# Depolarisation produced by a small spread of ellipsometric angles

## Statement

Let an isotropic specular sample have the amplitude ratio $\rho=r_p/r_s=\tan\psi\,e^{i\Delta}$, and define

$$N=\cos2\psi,\qquad C=\sin2\psi\cos\Delta,\qquad S=\sin2\psi\sin\Delta .$$

If the detected light is an incoherent sum over a narrow range of states, and bars denote averages weighted by the detected intensity, then

$$\boxed{\,1-\left(\bar N^2+\bar C^2+\bar S^2\right)=4\,\mathrm{var}(\psi)+\sin^2(2\bar\psi)\,\mathrm{var}(\Delta)\,}\tag{1}$$

to second order in the angular deviations. The angles are in radians, $\Delta$ is followed on a continuous branch, and the variances carry the same weights as the averages. No covariance of $\psi$ and $\Delta$ enters at this order.

For a rectangular spectral band of full width $B$ centred on $\lambda_0$, with $\psi$ and $\Delta$ smooth functions of wavelength, the leading term is

$$1-P^2=\frac{B^2}{12}\left[4\left(\frac{d\psi}{d\lambda}\right)^2+\sin^2(2\psi)\left(\frac{d\Delta}{d\lambda}\right)^2\right]_{\lambda_0},\qquad P^2=\bar N^2+\bar C^2+\bar S^2 .\tag{2}$$

## Conventions and premises

Fields vary as $e^{i\omega t}$. The Stokes parameters are

$$s_0=|E_p|^2+|E_s|^2,\quad s_1=|E_p|^2-|E_s|^2,\quad s_2=2\,\mathrm{Re}(E_pE_s^*),\quad s_3=-2\,\mathrm{Im}(E_pE_s^*).$$

With $R=(|r_p|^2+|r_s|^2)/2$, the Mueller matrix of the sample at one wavelength is

$$M=R\begin{pmatrix}1&-N&0&0\\-N&1&0&0\\0&0&C&S\\0&0&-S&C\end{pmatrix}.\tag{3}$$

The incident polarisation is the same at all wavelengths of the band. The detector averages over times long enough to remove the beats between different optical frequencies, so the Stokes vectors of the spectral components add. Let $g(\lambda)$ be the product of source spectrum, throughput and detector response. The band then has the Mueller matrix $\int gM\,d\lambda$, and division by its first element gives

$$\bar N=\frac{\int gRN\,d\lambda}{\int gR\,d\lambda},\tag{4}$$

with the same rule for $\bar C$ and $\bar S$. The weight is therefore $gR$, which includes the reflectance of the sample.

The quantity $P$ has a direct meaning. Incident light with $E_p=E_s$ has the normalised Stokes vector $(1,0,1,0)$. The averaged matrix turns it into a vector proportional to $(1,-\bar N,\bar C,-\bar S)$, whose degree of polarisation is $P$.

## A wrong attempt

**The following argument is wrong, and so is its answer.** It asks how much a finite bandwidth depolarises the light reflected by a film.

- **W1.** At each wavelength the sample has definite angles $\psi(\lambda)$ and $\Delta(\lambda)$, with $N^2+C^2+S^2=1$.
- **W2.** The instrument averages over the band, so it sees the mean angles $\bar\psi$ and $\bar\Delta$. Hence $\bar N=\cos2\bar\psi$, $\bar C=\sin2\bar\psi\cos\bar\Delta$ and $\bar S=\sin2\bar\psi\sin\bar\Delta$.
- **W3.** The sum of squares is
$$\bar N^2+\bar C^2+\bar S^2=\cos^2 2\bar\psi+\sin^2 2\bar\psi\left(\cos^2\bar\Delta+\sin^2\bar\Delta\right)=1 .$$
- **W4.** Wrong answer: $1-P^2=0$, so the bandwidth shifts the angles but produces no depolarisation.

## The symptom

The answer in W4 does not depend on the width of the spread. A two-component case exposes this.

Take two spectral components of equal detected intensity, both with $\psi=\pi/4$, one with $\Delta=+\pi/2$ and the other with $\Delta=-\pi/2$. For incident light with $E_p=E_s$, equation (3) gives the normalised reflected Stokes vectors $(1,0,0,-1)$ and $(1,0,0,1)$. These are opposite circular polarisations. Their sum is proportional to $(1,0,0,0)$, which is unpolarised light, so $1-P^2=1$.

The wrong argument takes $\bar\psi=\pi/4$ and $\bar\Delta=0$ and predicts fully linearly polarised light.

The same pair with $\Delta=\pm\delta$ covers small spreads. Here $\bar N=0$, $\bar C=\cos\delta$ and $\bar S=0$, so $1-P^2=\sin^2\delta$. For small $\delta$ this is $\delta^2=\mathrm{var}(\Delta)$, in agreement with equation (1). The wrong argument gives zero for every $\delta$.

## The faulty line

The fault is in W2. Detected intensities are linear in the elements of $M$, so the quantities to average are $RN$, $RC$ and $RS$. The elements $N$, $C$ and $S$ are nonlinear functions of the angles, and the mean of a nonlinear function is in general not the function of the mean.

Geometry shows what W2 discards. Write $\mathbf n=(N,C,S)$. Each single state is a point on the unit sphere, with polar angle $2\psi$ and azimuth $\Delta$. The average of several distinct points lies inside the sphere, whereas W2 puts it back on the surface. W1 is correct, and W3 is correct algebra applied to the wrong quantities.

## The mended derivation

**Step 1: an identity for any spread.** Let angle brackets or bars denote the weighted average. Since $|\mathbf n|^2=1$ for every component,

$$\left\langle|\mathbf n-\bar{\mathbf n}|^2\right\rangle=\langle|\mathbf n|^2\rangle-|\bar{\mathbf n}|^2=1-P^2 .\tag{5}$$

The depolarisation measure is thus the total variance of the three Mueller parameters. It vanishes if and only if all the weight belongs to one point $\mathbf n$.

**Step 2: expansion about the mean angles.** Put $\psi=\bar\psi+u$ and $\Delta=\bar\Delta+v$, so that $\langle u\rangle=\langle v\rangle=0$, and let $|u|$ and $|v|$ be at most $\varepsilon$. The tangent vectors at the mean angles are

$$\mathbf a=\frac{\partial\mathbf n}{\partial\psi}=\begin{pmatrix}-2\sin2\bar\psi\\2\cos2\bar\psi\cos\bar\Delta\\2\cos2\bar\psi\sin\bar\Delta\end{pmatrix},\qquad
\mathbf b=\frac{\partial\mathbf n}{\partial\Delta}=\begin{pmatrix}0\\-\sin2\bar\psi\sin\bar\Delta\\\sin2\bar\psi\cos\bar\Delta\end{pmatrix}.$$

The linear terms have zero mean, so $\mathbf n-\bar{\mathbf n}=\mathbf a u+\mathbf b v+O(\varepsilon^2)$. Inserting this in equation (5) gives

$$1-P^2=|\mathbf a|^2\langle u^2\rangle+2\,\mathbf a\cdot\mathbf b\,\langle uv\rangle+|\mathbf b|^2\langle v^2\rangle+O(\varepsilon^3).$$

**Step 3: the scalar products.** Direct multiplication gives

$$|\mathbf a|^2=4,\qquad |\mathbf b|^2=\sin^2 2\bar\psi,\qquad \mathbf a\cdot\mathbf b=0 .$$

This proves equation (1). The factor 4 arises because the polar angle on the sphere is $2\psi$. The covariance drops out because the two tangent vectors are orthogonal.

**Step 4: the same result from the averaged elements.** Carrying the expansion of each element to second order gives

$$\bar N=\cos2\bar\psi\,\left[1-2\,\mathrm{var}(\psi)\right],$$

$$\bar C+i\bar S=e^{i\bar\Delta}\left\{\sin2\bar\psi\left[1-2\,\mathrm{var}(\psi)-\tfrac12\mathrm{var}(\Delta)\right]+2i\cos2\bar\psi\,\mathrm{cov}(\psi,\Delta)\right\}.\tag{6}$$

The covariance stands in quadrature to the main term of $\bar C+i\bar S$, so it contributes to the squared modulus only from fourth order. Adding the squares and keeping second order gives

$$P^2=1-4\,\mathrm{var}(\psi)-\sin^2(2\bar\psi)\,\mathrm{var}(\Delta),$$

which is equation (1) again. Equation (6) also shows which terms W2 omitted.

**Step 5: a rectangular band.** Let $g$ be constant over the band and zero outside it, and put $x=(\lambda-\lambda_0)/B$, so that $-1/2\le x\le1/2$. To first order in $x$ the normalised weight is $1+\alpha x$, where $\alpha$ is proportional to $B$. Its variance is

$$\mathrm{var}(x)=\frac1{12}-\frac{\alpha^2}{144}.$$

To leading order $u=B\,(d\psi/d\lambda)\,(x-\bar x)$ and $v=B\,(d\Delta/d\lambda)\,(x-\bar x)$. The term in $\alpha^2$ changes $1-P^2$ only at fourth order in $B$, and equation (2) follows. The slope of the reflectance therefore does not enter the leading term.

## Size of the error for an oxide film on a semiconductor

### Model

Take a model oxide film of thickness $d=$ 1000 nm on a thick semiconductor substrate, in an ambient of index 1. The film index is assumed to be $n_1=$ 1.46 and the substrate index $n_2=$ 4. Both are assumed real and constant over the band. The angle of incidence is $\theta_0=$ 70°, the band centre is $\lambda_0=$ 500 nm, and the rectangular band has full width $B=$ 3 nm. The results below belong to this model.

Snell's law gives $\sin\theta_j=\sin\theta_0/n_j$ for $j=1,2$. With $n_0=1$, the interface coefficients are

$$r_{jk}^{p}=\frac{n_k\cos\theta_j-n_j\cos\theta_k}{n_k\cos\theta_j+n_j\cos\theta_k},\qquad
r_{jk}^{s}=\frac{n_j\cos\theta_j-n_k\cos\theta_k}{n_j\cos\theta_j+n_k\cos\theta_k}.$$

For either polarisation the film reflects with amplitude

$$r=\frac{r_{01}+r_{12}X}{1+r_{01}r_{12}X},\qquad X=e^{-i\varphi},\qquad \varphi=\frac{4\pi d\,n_1\cos\theta_1}{\lambda}.\tag{7}$$

At the band centre $\varphi=$ 28.1 rad, $\psi=$ 74.5° and $\Delta=$ 98.3°.

### Estimate from the local slopes

Differentiating equation (7) gives, for each polarisation,

$$G=\frac{d\ln r}{d\varphi}=\frac{-iX\,r_{12}(1-r_{01}^2)}{(r_{01}+r_{12}X)(1+r_{01}r_{12}X)} .$$

From $\ln\rho=\ln\tan\psi+i\Delta$ it follows that

$$G_p-G_s=\frac{2}{\sin2\psi}\frac{d\psi}{d\varphi}+i\frac{d\Delta}{d\varphi}.$$

The squared modulus, multiplied by $\sin^2 2\psi$, is the bracket of equation (2) with $\varphi$ as the variable. Constant indices imply $d\varphi/d\lambda=-\varphi/\lambda$, so

$$1-P^2=\frac{1}{12}\left(\frac{\varphi B}{\lambda_0}\right)^2\sin^2(2\psi)\,|G_p-G_s|^2 .\tag{8}$$

For the model this is 0.0164.

### Average over the whole band

Equation (4) can also be integrated numerically with equation (7), without expanding in the bandwidth. In this band $S$ does not become negative, so $\Delta=\arccos\left(C/\sqrt{C^2+S^2}\right)$ is a continuous branch. The weighted standard deviations of the angles are 3.51° for $\psi$ and 4.34° for $\Delta$.

| Method | $1-P^2$ |
|---|---|
| Mueller elements averaged over the band, equation (4) | 0.0163 |
| Angular variances of the band, equation (1) | 0.0166 |
| Local slopes at the band centre, equation (8) | 0.0164 |
| Direct averaging of the angles, W2 (wrong) | 0 |

The first three values agree within 5 per cent. In equation (1) the spread of $\psi$ supplies 90.7 per cent of the total, and the spread of $\Delta$ supplies the rest.

The estimate from the local slopes, equation (8), keeps only the leading term in the bandwidth, and the figure compares it with the full band average of equation (4) as $B$ is varied. The film thickness of 1000 nm, the angle of incidence of 70°, the band centre at 500 nm and the indices $n_1=$ 1.46 and $n_2=$ 4 are held fixed. The two curves nearly coincide for narrow bands, but for wide bands the quadratic estimate rises well above the band average.

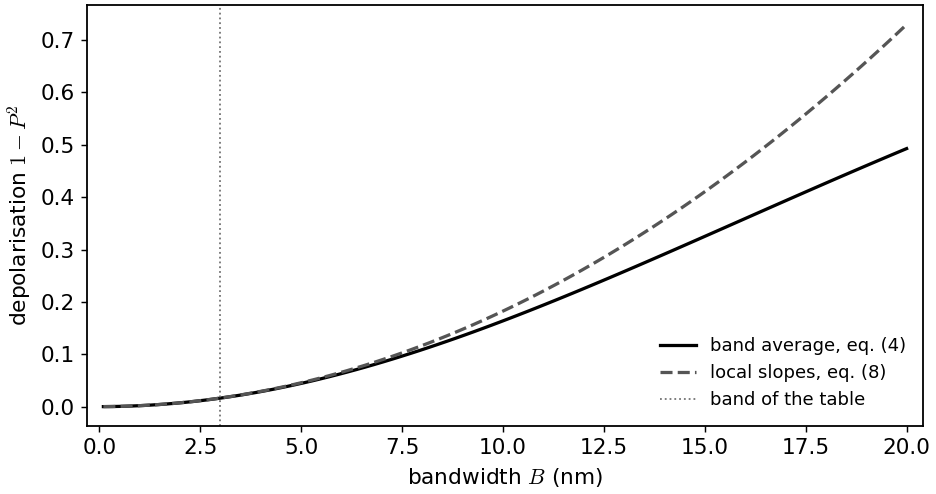

The individual elements show where the wrong method misses:

| Element | Mueller average | From $\bar\psi,\bar\Delta$ (wrong) | Wrong minus right |
|---|---|---|---|
| $N$ | -0.8496 | -0.8560 | -0.0064 |
| $C$ | -0.0723 | -0.0808 | -0.0086 |
| $S$ | 0.5067 | 0.5106 | 0.0039 |

The correct degree of polarisation for incident light with $E_p=E_s$ is $P=$ 0.9918, while the wrong argument gives 1. It overstates the degree of polarisation by 0.00816. In $1-P^2$ the error is −0.0163: the whole depolarisation is lost.

No other choice of a single pair of angles removes this discrepancy. Every pair gives a vector $\mathbf n$ of unit length, and the triangle inequality requires

$$|\mathbf n-\bar{\mathbf n}|\ge1-P .$$